# Image screening of ions in metallic nanopores

**Problem.** Find the pair energy and the image energy of ions in a metal slit and in a metal cylinder. Determine how the capacitance per wall area of a single-file pore changes as the pore narrows. Evaluate it for a model of a metallic carbon nanotube.

## 1. Premises and electrostatic energy

SI units are used, and $e$ is the elementary charge.

- **P1.** The wall is an ideal conductor held at potential $V$ relative to an electrolyte reservoir. The pore is an infinite slit $0<z<L$ or an infinitely long cylinder of radius $a$.
- **P2.** The interior is a uniform linear dielectric whose relative permittivity $\varepsilon$ does not depend on the pore size.
- **P3.** The ions are classical point charges.

Define the Green function by

$$-\varepsilon\varepsilon_0\nabla^2G(\mathbf r,\mathbf r')=\delta(\mathbf r-\mathbf r'),\tag{1}$$

with $G=0$ on the wall and $G\to0$ far along the pore. By superposition, the potential in the pore is $V+\sum_jq_jG(\mathbf r,\mathbf r_j)$. The part of $G$ produced by the induced wall charge is

$$G_{\rm ind}=G-\frac{1}{4\pi\varepsilon\varepsilon_0|\mathbf r-\mathbf r'|}.$$

Raise all charges together as $\eta q_i$, with $\eta$ going from 0 to 1 at fixed $V$. The potential due to the ions and their induced charge is proportional to $\eta$, so its contribution to the work carries the factor $\int_0^1\eta\,d\eta=1/2$. Since $G$ is symmetric, each pair occurs twice, and the work is

$$E=V\sum_iq_i+\sum_iW_i+\sum_{i<j}U_{ij},\tag{2}$$

$$U_{ij}=q_iq_jG(\mathbf r_i,\mathbf r_j),\qquad W_i=\tfrac12q_i^2G_{\rm ind}(\mathbf r_i,\mathbf r_i).$$

The self-energy of an ion in an unbounded medium of the same $\varepsilon$ has been subtracted. This fixes the zero of the image energy $W$.

## 2. The slit

**Pair energy.** Put the source at height $z_2$ and let $r$ be the distance parallel to the walls. The functions $\sin\kappa_nz$, with $\kappa_n=n\pi/L$, vanish on both walls and are complete:

$$\delta(z-z_2)=\frac2L\sum_{n=1}^\infty\sin\kappa_nz\,\sin\kappa_nz_2 .$$

Insert $G=(2/L)\sum_n f_n(r)\sin\kappa_nz\,\sin\kappa_nz_2$ into (1). Each coefficient obeys a two-dimensional equation,

$$-\varepsilon\varepsilon_0\left(\nabla_\parallel^2-\kappa_n^2\right)f_n=\delta^{(2)}(\mathbf r_\parallel).$$

The isotropic solution that decays at large $r$ is $f_n=A\,K_0(\kappa_nr)$, where $K_0$ is the modified Bessel function of the second kind. At small $r$ it behaves as $-A\ln r$ plus a constant. Integration over a small disc therefore gives $2\pi\varepsilon\varepsilon_0A=1$, and

$$\boxed{U=\frac{q_1q_2}{\pi\varepsilon\varepsilon_0L}\sum_{n=1}^\infty\sin\frac{n\pi z_1}{L}\,\sin\frac{n\pi z_2}{L}\,K_0\!\left(\frac{n\pi r}{L}\right)}\tag{3}$$

For large argument $K_0(t)\simeq\sqrt{\pi/2t}\,e^{-t}$. The term $n=1$ thus dominates for $r\gg L$:

$$U\simeq\frac{q_1q_2}{\pi\varepsilon\varepsilon_0\sqrt{2Lr}}\,\sin\frac{\pi z_1}{L}\,\sin\frac{\pi z_2}{L}\;e^{-\pi r/L}.$$

The decay length is $L/\pi$.

**Image energy.** For an ion $q$ at height $z=\xi L$, place charges $+q$ at $z+2mL$ and $-q$ at $-z+2mL$ for all integers $m$. Summed in pairs of equal $m$, their potential converges and vanishes as $r\to\infty$. The array changes sign under reflection in either wall, so the potential also vanishes on both walls. By the uniqueness theorem it equals $qG$ inside the slit.

Seen from the ion, the positive images lie in pairs at distances $2mL$. The negative images lie at $2(m-1+\xi)L$ and $2(m-\xi)L$, with $m\ge1$ in each case. Equation (2) gives

$$W=\frac{q^2}{16\pi\varepsilon\varepsilon_0L}\sum_{m=1}^\infty\left[\frac2m-\frac1{m-1+\xi}-\frac1{m-\xi}\right].$$

The digamma function has the series $\psi(\xi)=-\gamma_E+\sum_{m\ge1}[1/m-1/(m-1+\xi)]$, with $\gamma_E$ Euler's constant. The sum in $W$ is therefore $\psi(\xi)+\psi(1-\xi)+2\gamma_E$. At mid-slit, $\xi=1/2$, it becomes

$$-4\sum_{m=1}^\infty\left[\frac1{2m-1}-\frac1{2m}\right]=-4\ln2,$$

so that

$$\boxed{W_{\rm mid}=-\frac{q^2\ln2}{4\pi\varepsilon\varepsilon_0L}}\tag{4}$$

## 3. The cylinder

**Pair energy.** Let $z$ now run along the axis and let $\rho$ be the distance from it. A source on the axis at $z=0$ produces an axially symmetric potential. Let $j_n$ be the positive zeros of the Bessel function $J_0$. Because $\int_0^1tJ_0^2(j_nt)\,dt=J_1^2(j_n)/2$, the modes

$$\phi_n(\rho)=\frac{J_0(j_n\rho/a)}{\sqrt\pi\,a\,J_1(j_n)}$$

are orthonormal on the cross-section, and they vanish on the wall. Insertion of $G=\sum_n\phi_n(\rho)\phi_n(0)h_n(z)$ into (1) gives

$$-\varepsilon\varepsilon_0\left[h_n''-(j_n/a)^2h_n\right]=\delta(z).$$

The decaying solution, whose slope jumps by $-1/\varepsilon\varepsilon_0$ at the origin, is

$$h_n=\frac{a}{2\varepsilon\varepsilon_0j_n}\,e^{-j_n|z|/a}.$$

Two ions on the axis, a distance $z$ apart, thus have the energy

$$\boxed{U(z)=\frac{q_1q_2}{2\pi\varepsilon\varepsilon_0a}\sum_{n=1}^\infty\frac{e^{-j_n|z|/a}}{j_nJ_1^2(j_n)}}\tag{5}$$

The smallest zero, $j_1=$ 2.405, controls large separations. The decay length is $a/j_1$.

**Image energy.** Start from the Fourier representation of the Coulomb kernel,

$$\frac1{\sqrt{\rho^2+z^2}}=\frac2\pi\int_0^\infty K_0(k\rho)\cos kz\,dk .$$

The function $I_0(k\rho)\cos kz$, with $I_0$ the modified Bessel function of the first kind, is harmonic and regular on the axis. Choosing its amplitude to cancel each Fourier component at $\rho=a$ gives

$$G_{\rm ind}=-\frac1{2\pi^2\varepsilon\varepsilon_0}\int_0^\infty\frac{K_0(ka)}{I_0(ka)}\,I_0(k\rho)\cos kz\,dk .$$

Set $\rho=z=0$, substitute $t=ka$ and multiply by $q^2/2$:

$$\boxed{W_{\rm axis}=-\frac{b\,q^2}{4\pi\varepsilon\varepsilon_0a},\qquad b=\frac1\pi\int_0^\infty\frac{K_0(t)}{I_0(t)}\,dt}\tag{6}$$

Quadrature gives $b=$ 0.4353.

## 4. The superionic state

Three consequences follow.

**(a) Narrowing attracts ions.** The energies (4) and (6) are negative for either sign of $q$. Their magnitudes grow as $1/L$ and $1/a$.

**(b) Narrowing weakens the pair interaction.** Take two coaxial cylinders, or two slits with a common midplane, and the same source in both. By the maximum principle, $G_{\rm wide}$ is positive inside its pore. The difference $G_{\rm wide}-G_{\rm narrow}$ is harmonic in the narrow pore, because the singularities cancel. It is positive on the narrow wall and vanishes at infinity, so it is positive inside. At fixed ion positions, $|U|$ therefore falls as the pore narrows.

**(c) The ions need not be neutral among themselves.** In an infinite axial row of equal charges with spacing $d$, the pair energy per ion follows from (5) by summing geometric series:

$$\sum_{m=1}^\infty U(md)=\frac{q^2}{2\pi\varepsilon\varepsilon_0a}\sum_{n=1}^\infty\frac1{j_nJ_1^2(j_n)\left(e^{j_nd/a}-1\right)} .$$

This is finite, whereas the unscreened sum is proportional to $\sum_m1/m$ and diverges. A dense row of ions of one sign thus costs a finite energy per ion. The screened state that permits such packing is called superionic.

The compensating charge resides on the wall. Enclose an ion by a surface that runs inside the metal and crosses the pore far away. The field vanishes in the metal and decays exponentially along the pore, so the flux is zero. By Gauss's law, each ion $q$ induces the wall charge $-q$.

## 5. Capacitance of a single file

Two further premises define the statistical model.

- **P4.** Ions occupy sites of spacing $d$ on the axis. Site $i$ carries the charge $es_i$, with $s_i=+1$, $0$ or $-1$. The pair energy (5) is retained between nearest neighbours and set to zero beyond them.
- **P5.** The file is in equilibrium with the reservoir at temperature $T$. The reservoir chemical potential minus the non-image work of transferring an ion to a site is $\mu$. It is the same for both species and is independent of $a$ and $V$.

Introduce the Bjerrum length $\ell_B=e^2/(4\pi\varepsilon\varepsilon_0k_BT)$ and the reduced voltage $u=eV/k_BT$. By (5) and (6), screening enters through the coupling $g$, and image attraction through the activity $x$:

$$g=\frac{2\ell_B}{a}\sum_{n=1}^\infty\frac{e^{-j_nd/a}}{j_nJ_1^2(j_n)},\qquad x=\exp\left(\frac{\mu}{k_BT}+\frac{b\,\ell_B}{a}\right).\tag{7}$$

By (a) and (b), narrowing the pore raises $x$ and lowers $g$, which stays positive.

**Transfer matrix.** According to (2), a configuration has the grand-canonical weight $\prod_ix^{s_i^2}e^{-gs_is_{i+1}-us_i}$. For $N$ sites with periodic boundary conditions, the partition function is $\operatorname{tr}M^N$, where

$$M_{ss'}=x^{(s^2+s'^2)/2}\,e^{-gss'-u(s+s')/2}.$$

All entries are positive. By the Perron–Frobenius theorem, a single largest eigenvalue $\lambda(u)$ dominates as $N\to\infty$, and $\langle s\rangle=-\partial_u\ln\lambda$.

Each site owns the wall area $2\pi ad$. By (c), the wall charge per area is $\sigma=-e\langle s\rangle/(2\pi ad)$. The differential capacitance per area is therefore

$$C=\frac{d\sigma}{dV}=\frac{e^2\chi}{2\pi ad\,k_BT},\qquad\chi=\partial_u^2\ln\lambda=\sum_{k=-\infty}^\infty\left(\langle s_0s_k\rangle-\langle s\rangle^2\right).\tag{8}$$

The last equality holds because the second $u$-derivative of the logarithm of the partition function is the variance of $\sum_is_i$.

**Eigenvalues at zero voltage.** At $u=0$ the two species are equivalent, so $\langle s\rangle=0$. Form the combinations

$$|{\rm even}\rangle=\frac{|{+1}\rangle+|{-1}\rangle}{\sqrt2},\qquad|{\rm odd}\rangle=\frac{|{+1}\rangle-|{-1}\rangle}{\sqrt2}.$$

The odd vector has the eigenvalue $x(e^{-g}-e^{g})=-2x\sinh g$. In the basis $|0\rangle$, $|{\rm even}\rangle$, the remaining block is

$$\begin{pmatrix}1&\sqrt{2x}\\ \sqrt{2x}&2x\cosh g\end{pmatrix}.$$

Its characteristic equation is $(\lambda-1)(\lambda-2x\cosh g)=2x$, with the larger root

$$\lambda=\tfrac12\left[1+2x\cosh g+\sqrt{(1-2x\cosh g)^2+8x}\right].\tag{9}$$

Write the normalised eigenvector as $|v\rangle=\sqrt{1-\theta}\,|0\rangle+\sqrt\theta\,|{\rm even}\rangle$, so that $\theta=\langle s^2\rangle$ is the fraction of occupied sites. The first row of the block gives the ratio $(\lambda-1)/\sqrt{2x}$ of the two components, whence

$$\theta=\frac{(\lambda-1)^2}{(\lambda-1)^2+2x}.\tag{10}$$

**Correlations.** The diagonal matrix $S$ with entries $s$ maps $|v\rangle$ to $\sqrt\theta\,|{\rm odd}\rangle$. Hence

$$\langle s_0s_k\rangle=\langle v|S\,(M/\lambda)^{|k|}S|v\rangle=\theta\,(-\tau)^{|k|},\qquad\tau=\frac{2x\sinh g}{\lambda}.$$

Since $\lambda>2x\cosh g$, we have $\tau<1$. The geometric series in (8) sums to $\chi=\theta(1-\tau)/(1+\tau)$. Under P1–P5, the capacitance at zero voltage is

$$\boxed{C_0=\frac{e^2}{2\pi ad\,k_BT}\;\theta\;\frac{\lambda-2x\sinh g}{\lambda+2x\sinh g}}\tag{11}$$

## 6. Effect of narrowing the pore

**Sparsely filled pore.** For $x\to0$ at fixed $g$, equations (9) and (10) give $\lambda=1+2x+O(x^2)$ and $\theta=2x+O(x^2)$. To leading order $\chi=2x$, and

$$C_0\simeq\frac{e^2}{\pi ad\,k_BT}\exp\left(\frac{\mu}{k_BT}+\frac{b\,\ell_B}{a}\right).$$

Both the prefactor and the exponential grow as $a$ decreases. In this limit image attraction raises the capacitance by bringing more ions into the pore.

**Nearly full pore.** For $x\to\infty$ at fixed $g$, the characteristic equation and (10) give

$$\lambda=2x\cosh g+\frac1{\cosh g}+O(x^{-1}),\qquad\theta=1-\frac1{2x\cosh^2g}+O(x^{-2}).$$

Then $\lambda\mp2x\sinh g\simeq2xe^{\mp g}+1/\cosh g$, and expansion of (11) yields

$$C_0=\frac{e^2\,e^{-2g}}{2\pi ad\,k_BT}\left[1+\frac{\sinh2g-1}{2x\cosh^2g}+O(x^{-2})\right].\tag{12}$$

The leading term grows as $a$ decreases, because $1/a$ rises and $g$ falls. In this limit screening raises the capacitance: it lowers the energy $2gk_BT$ by which a bond between like ions exceeds a bond between unlike ions.

Narrowing thus raises $C_0$ in both limits, through a different effect in each. The correction in (12) also shows that, in a nearly full pore with $\sinh2g>1$, an increase of $x$ at fixed $g$ lowers $C_0$.

**Finite voltage.** As $V\to\infty$, every site holds an anion and $\sigma\to e/(2\pi ad)$. Since $\sigma=0$ at $V=0$,

$$\int_0^\infty C\,dV=\frac{e}{2\pi ad},$$

whatever the values of $g$ and $x$. At fixed $a$ and $d$, a gain in capacitance near zero voltage is therefore balanced by a loss at other voltages.

## 7. Numerical illustration

Represent a metallic carbon nanotube by the ideal conducting cylinder of P1, with radius $a=$ 0.5 nm, at $T=$ 300 K. Compare it with a tube of radius 0.6 nm. The assumed model parameters are $\varepsilon=$ 5, $d=$ 0.7 nm and $\mu=$ −0.1 eV, so the results belong to this model.

The Bjerrum length is 11.1 nm. Without the wall, the coupling of neighbouring ions would be $\ell_B/d=$ 15.9. Equations (5)–(11), with five terms kept in the Bessel sums, give:

| Quantity | Radius 0.5 nm | Radius 0.6 nm |
|---|---|---|
| Decay length $a/j_1$ (nm) | 0.208 | 0.249 |
| Image energy $W_{\rm axis}$ (eV) | −0.251 | −0.209 |
| Coupling $g$ | 2.40 | 3.56 |
| Second-neighbour $U(2d)/k_BT$, omitted by P4 | 0.0819 | 0.210 |
| Activity $x$ | 341 | 67.7 |
| Empty fraction $1-\theta$ | 4.72 × 10⁻⁵ | 2.39 × 10⁻⁵ |
| $\chi$ at zero voltage | 0.00820 | 8.21 × 10⁻⁴ |
| $C_0$ (F/m²) | 0.0231 | 0.00193 |

Both tubes are nearly full. To separate the effects, pass from the wide tube to the narrow one in (11) by changing first the prefactor, then $g$, then $x$:

1. The smaller wall area per site multiplies $C_0$ by 1.20.
2. The weaker coupling multiplies it by 10.1, the largest of the three factors.
3. The stronger image attraction multiplies it by 0.989. This is below one, in agreement with (12) for $\sinh2g>1$.

The model nanotube of radius 0.5 nm thus has a zero-voltage capacitance of **0.0231 F/m²**, which is 12.0 times that of the wider tube.

Compared with the change in wall area alone, with $g$ and $x$ held at their values for the radius 0.6 nm, the full result (11) rises far more steeply as the pore narrows; both are plotted against $a$ at $T=$ 300 K, $\varepsilon=$ 5, $d=$ 0.7 nm and $\mu=$ −0.1 eV. The leading term of (12), which contains $g$ but not $x$, follows the full result closely and falls slightly below it only at the largest radii. Over this range the gain in capacitance therefore comes mainly from the screening of the pair interaction.

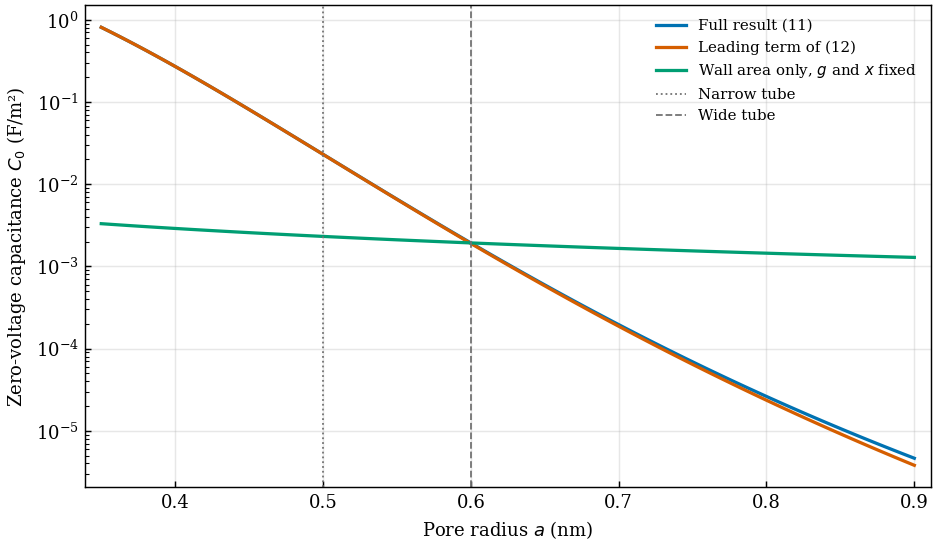

